## Question and premises

I want the mass resolving power at which a weak analyte peak can be read at its own centre while a much stronger peak stands close by. The error allowed is a fixed fraction of the analyte signal, so the answer has to contain the intensity ratio as well as the mass separation.

I work with singly charged ions, so the position on the mass-to-charge axis is the ion mass. My notation and premises are these.

1. The analyte has mass $m$ and the interfering ion has mass $m+\Delta m$, with $\Delta m>0$.
2. Baseline has been subtracted, the detector is linear, and the two ions contribute additively to the signal.
3. Both peaks are Gaussian and have the same full width at half maximum $w$.
4. The resolving power is defined by this width at the analyte mass, $R_p=m/w$.
5. The analyte peak taken alone has height $A$, the interfering peak taken alone has height $B$, and $Q=B/A$.
6. Changing $R_p$ multiplies $A$ and $B$ by a common factor, so $Q$ stays fixed.
7. The analyte is read at the mass $m$, without subtracting or fitting the neighbouring peak.

The tolerated relative bias is $\varepsilon>0$. It is a pure number, as is $Q$.

## The line shape written with its width

A Gaussian of unit height and standard deviation $\sigma$, centred at zero, is

$$
g(x)=\exp\!\left(-\frac{x^2}{2\sigma^2}\right).
$$

I replace $\sigma$ by $w$, because $w$ is what defines the resolving power. Half height is reached where

$$
\exp\!\left(-\frac{x^2}{2\sigma^2}\right)=\frac12 .
$$

Taking logarithms gives $x^2=2\sigma^2\ln 2$, hence $x=\pm\sigma\sqrt{2\ln 2}$. The distance between these two points is the full width:

$$
w=2\sigma\sqrt{2\ln 2},\qquad \sigma^2=\frac{w^2}{8\ln 2}.
$$

The coefficient in the exponent is therefore

$$
\frac{1}{2\sigma^2}=\frac{4\ln 2}{w^2},
$$

and the line shape becomes

$$
g(x)=\exp\!\left(-4\ln 2\,\frac{x^2}{w^2}\right)=2^{-4x^2/w^2}.
$$

As a check on the factor 4, I set $x=w/2$. The exponent of 2 is then $-1$, and the height is one half.

## The bias at the analyte centre

By additivity, the signal at mass $\mu$ is

$$
S(\mu)=A\,g(\mu-m)+B\,g(\mu-m-\Delta m).
$$

At $\mu=m$ the first argument is zero and the second is $-\Delta m$. Since $g(0)=1$ and $g$ is even,

$$
S(m)=A+B\,g(\Delta m).
$$

The correct reading is $A$. The relative bias is the excess divided by that reading:

$$
b=\frac{S(m)-A}{A}=Q\,g(\Delta m)
=Q\exp\!\left[-4\ln 2\left(\frac{\Delta m}{w}\right)^2\right].
$$

Now I insert $w=m/R_p$:

$$
b(R_p)=Q\exp\!\left[-4\ln 2\left(\frac{R_p\,\Delta m}{m}\right)^2\right].
$$

The bias is positive, because the interfering peak adds signal. Had the interfering ion been the lighter one, the evenness of $g$ would give the same expression with $|\Delta m|$ in place of $\Delta m$.

## Solving for the resolving power

Before inverting, I check that a higher resolving power lowers the bias. Differentiation at fixed $Q$ gives

$$
\frac{db}{dR_p}=-8\ln 2\left(\frac{\Delta m}{m}\right)^2R_p\,b(R_p)<0
\qquad (R_p>0).
$$

So $b$ falls steadily. It tends to $Q$ as $R_p\to0$ and to zero as $R_p\to\infty$. For $Q>\varepsilon$ it therefore passes through $\varepsilon$ once, and the requirement $b\le\varepsilon$ holds from that crossing upward.

To find the crossing I start from

$$
Q\exp\!\left[-4\ln 2\left(\frac{R_p\,\Delta m}{m}\right)^2\right]\le\varepsilon .
$$

Both sides are positive. Dividing by $Q$ and taking logarithms preserves the order:

$$
-4\ln 2\left(\frac{R_p\,\Delta m}{m}\right)^2\le\ln\frac{\varepsilon}{Q}.
$$

Multiplying by $-1$ reverses the inequality and turns the logarithm over:

$$
4\ln 2\left(\frac{R_p\,\Delta m}{m}\right)^2\ge\ln\frac{Q}{\varepsilon}.
$$

For $Q>\varepsilon$ the right side is positive. Since $R_p$, $m$ and $\Delta m$ are positive too, I can take the positive square root:

$$
\boxed{\,R_p\ge\frac{m}{\Delta m}\sqrt{\frac{\ln(Q/\varepsilon)}{4\ln 2}}\,,\qquad Q>\varepsilon\,}
$$

Equality gives a bias equal to $\varepsilon$. If the bias must lie strictly below $\varepsilon$, the inequality for $R_p$ is strict as well.

For $Q\le\varepsilon$ there is nothing to solve. The exponential is smaller than one for every $R_p>0$, so $b<Q\le\varepsilon$ already.

## What the square root measures

The separation counted in peak widths is

$$
\rho=\frac{\Delta m}{w}=\frac{R_p\,\Delta m}{m}.
$$

With it, the bias and the requirement take the short forms

$$
b=Q\,2^{-4\rho^2},\qquad
\rho\ge\rho_{\min}=\sqrt{\frac{\ln(Q/\varepsilon)}{4\ln 2}} .
$$

The square root in the boxed result is thus the number of full widths that must fit between the two centres. The prefactor $m/\Delta m$ is the resolving power at which one width fits.

Setting $\rho=1$ shows what that prefactor achieves by itself:

$$
b\big|_{R_p=m/\Delta m}=\frac{Q}{16}.
$$

One width of separation meets the tolerance if $Q\le16\,\varepsilon$. For a larger ratio, $R_p$ has to exceed $m/\Delta m$.

Squaring the equality form of the boxed result gives

$$
R_{p,\min}^2=\left(\frac{m}{\Delta m}\right)^2\frac{\ln Q-\ln\varepsilon}{4\ln 2}.
$$

The square of the required resolving power is linear in $\ln Q$. A tenfold stronger interference and a tenfold tighter tolerance therefore have the same effect: each adds $(m/\Delta m)^2\ln 10/(4\ln 2)$ to $R_{p,\min}^2$.

## Peak heights and peak areas

I defined $Q$ by heights, but ion counts summed over a peak give areas. The area of the unit-height line is

$$
\int_{-\infty}^{\infty}g(x)\,dx=w\sqrt{\frac{\pi}{4\ln 2}} .
$$

Both peaks have the same $w$, so this factor cancels from their ratio. Under premise 3, the ratio of areas equals the ratio of heights, and either one may be inserted for $Q$.

I also want to know what changes if the resolving power, rather than the width, is common to both ions. The interfering peak then has the width

$$
w_I=\frac{m+\Delta m}{R_p}.
$$

This width governs the tail at the analyte centre. The inversion goes through as before with $m+\Delta m$ in place of $m$, where $Q$ is the height ratio:

$$
R_p\ge\frac{m+\Delta m}{\Delta m}\,\rho_{\min}
=\frac{m}{\Delta m}\,\rho_{\min}+\rho_{\min}.
$$

The change of premise adds $\rho_{\min}$ to the required resolving power, a relative increase of $\Delta m/m$. If the area ratio $Q_a$ is the known quantity in this case, the unequal widths have to be divided out first, which gives the height ratio $Q=Q_a\,m/(m+\Delta m)$.

## Converting to another width definition

A resolving power has a meaning once the height at which the width is taken has been stated. Let $w_f$ be the full width at the fraction $f$ of the peak height, with $0<f<1$. Its half lies where the line has fallen to $f$:

$$
\exp\!\left[-4\ln 2\,\frac{(w_f/2)^2}{w^2}\right]=f
\quad\Longrightarrow\quad
w_f=w\sqrt{\frac{\ln(1/f)}{\ln 2}} .
$$

With $R_f=m/w_f$, I get $R_f=R_p\sqrt{\ln 2/\ln(1/f)}$. Inserting this into the boxed result cancels $\ln 2$:

$$
R_f\ge\frac{m}{\Delta m}\sqrt{\frac{\ln(Q/\varepsilon)}{4\ln(1/f)}} .
$$

At $f=1/2$ this returns the boxed result. The case $f=1/20$ corresponds to a valley of one tenth between equal peaks separated by $w_f$. At the midpoint each peak contributes one twentieth of its height, and the two contributions add.

## A reading taken off centre

Premise 7 places the reading at $m$. I now let it sit at $m+\delta$, where positive $\delta$ points towards the interfering ion. I assume that the analyte calibration is made at the same offset and width, so the relevant bias is the ratio of the two contributions at that position:

$$
b_\delta=Q\,\frac{g(\Delta m-\delta)}{g(\delta)} .
$$

In the exponent, the difference of squares is

$$
(\Delta m-\delta)^2-\delta^2=\Delta m^2-2\,\Delta m\,\delta ,
$$

which gives

$$
b_\delta=Q\exp\!\left[-4\ln 2\,\frac{\Delta m^2}{w^2}\left(1-\frac{2\delta}{\Delta m}\right)\right].
$$

For $\delta<\Delta m/2$ the last bracket is positive. The same inversion then yields

$$
R_p\ge\frac{m}{\Delta m}
\sqrt{\frac{\ln(Q/\varepsilon)}{4\ln 2\,(1-2\delta/\Delta m)}} .
$$

A drift towards the interfering peak raises the requirement. At $\delta=\Delta m/2$ the two tails are equally attenuated, and the ratio is $Q$ whatever the width. From there on, no resolving power satisfies the tolerance when $Q>\varepsilon$.

A shift to the other side makes $\delta$ negative and lowers the requirement. It also costs analyte signal, which falls to $A\,2^{-4\delta^2/w^2}$.

## The lowest concentration at a fixed setting

The same inequality can be read in the other direction. Suppose the analyte height is proportional to its concentration, $A=sc$, while $B$ does not depend on $c$. I define the equivalent concentration $c_I=B/s$, at which the analyte peak would be as high as the interfering one. Then

$$
Q=\frac{c_I}{c}.
$$

At a fixed $\rho$, the condition $Q\,2^{-4\rho^2}\le\varepsilon$ becomes

$$
c\ge\frac{c_I}{\varepsilon}\,2^{-4\rho^2}.
$$

This is the lowest concentration that meets the bias tolerance. It follows from peak overlap and contains no counting noise.

## Arsenic in hydrochloric acid

I apply the boxed result to $^{75}\mathrm{As}^+$ beside $^{40}\mathrm{Ar}^{35}\mathrm{Cl}^+$, for hydrochloric acid introduced into an argon plasma. The atomic masses I use are

- $^{75}\mathrm{As}$: 74.9215946 amu
- $^{40}\mathrm{Ar}$: 39.9623831 amu
- $^{35}\mathrm{Cl}$: 34.9688527 amu

I form each ion mass from the atomic masses less one electron mass, and set the mass equivalents of the molecular bond and of the ionisation energies to zero. The electron mass cancels from the separation:

$$
\Delta m=M(^{40}\mathrm{Ar})+M(^{35}\mathrm{Cl})-M(^{75}\mathrm{As}).
$$

This gives $\Delta m=$ 0.0096412 amu. The arsenic ion has $m=$ 74.921046 amu, so $m/\Delta m=$ 7771.

For the intensities I take an assumed ratio $Q=$ 100, and I require a relative bias of at most $\varepsilon=$ 0.01. The number of widths between the centres must then be at least

$$
\rho_{\min}=\sqrt{\frac{\ln(Q/\varepsilon)}{4\ln 2}},
$$

which is 1.823. Multiplying by $m/\Delta m$ gives the minimum resolving power:

**$R_{p,\min}=$ 14163, defined by the full width at half maximum.**

The corresponding peak width is 0.005290 amu. In the definition with $f=1/20$, the same peak has a resolving power of 6813.

Had I stopped at $R_p=m/\Delta m$, the interfering tail would have been $Q/16=$ 6.25 times the arsenic signal. If the assumed ratio $Q$ were ten times larger, the minimum would rise to 15835, an increase of 11.8 percent. These resolving powers belong to the Gaussian model with the assumed intensity ratio.

Both curves steepen on the logarithmic scale as $R_p$ grows, and the one for the larger intensity ratio reaches the tolerance at only a moderately higher resolving power. They show the bias $b(R_p)$ at the arsenic centre for $Q=$ 100 and for ten times that ratio, with the two ion masses held fixed and the tolerance at $\varepsilon=$ 0.01. At $R_p=m/\Delta m$ both still lie far above the tolerance.

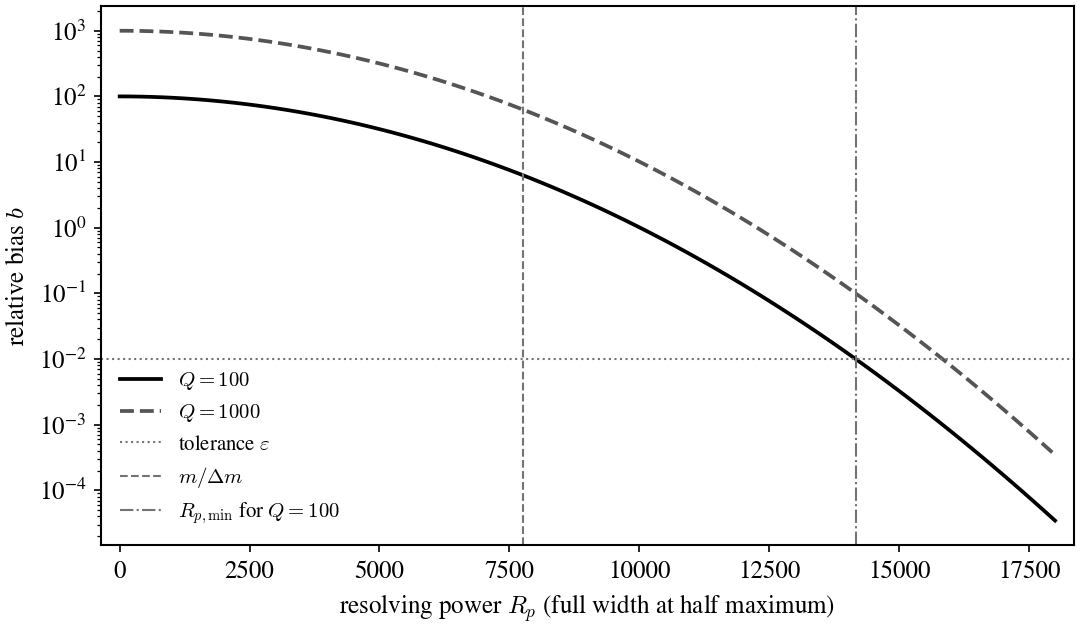

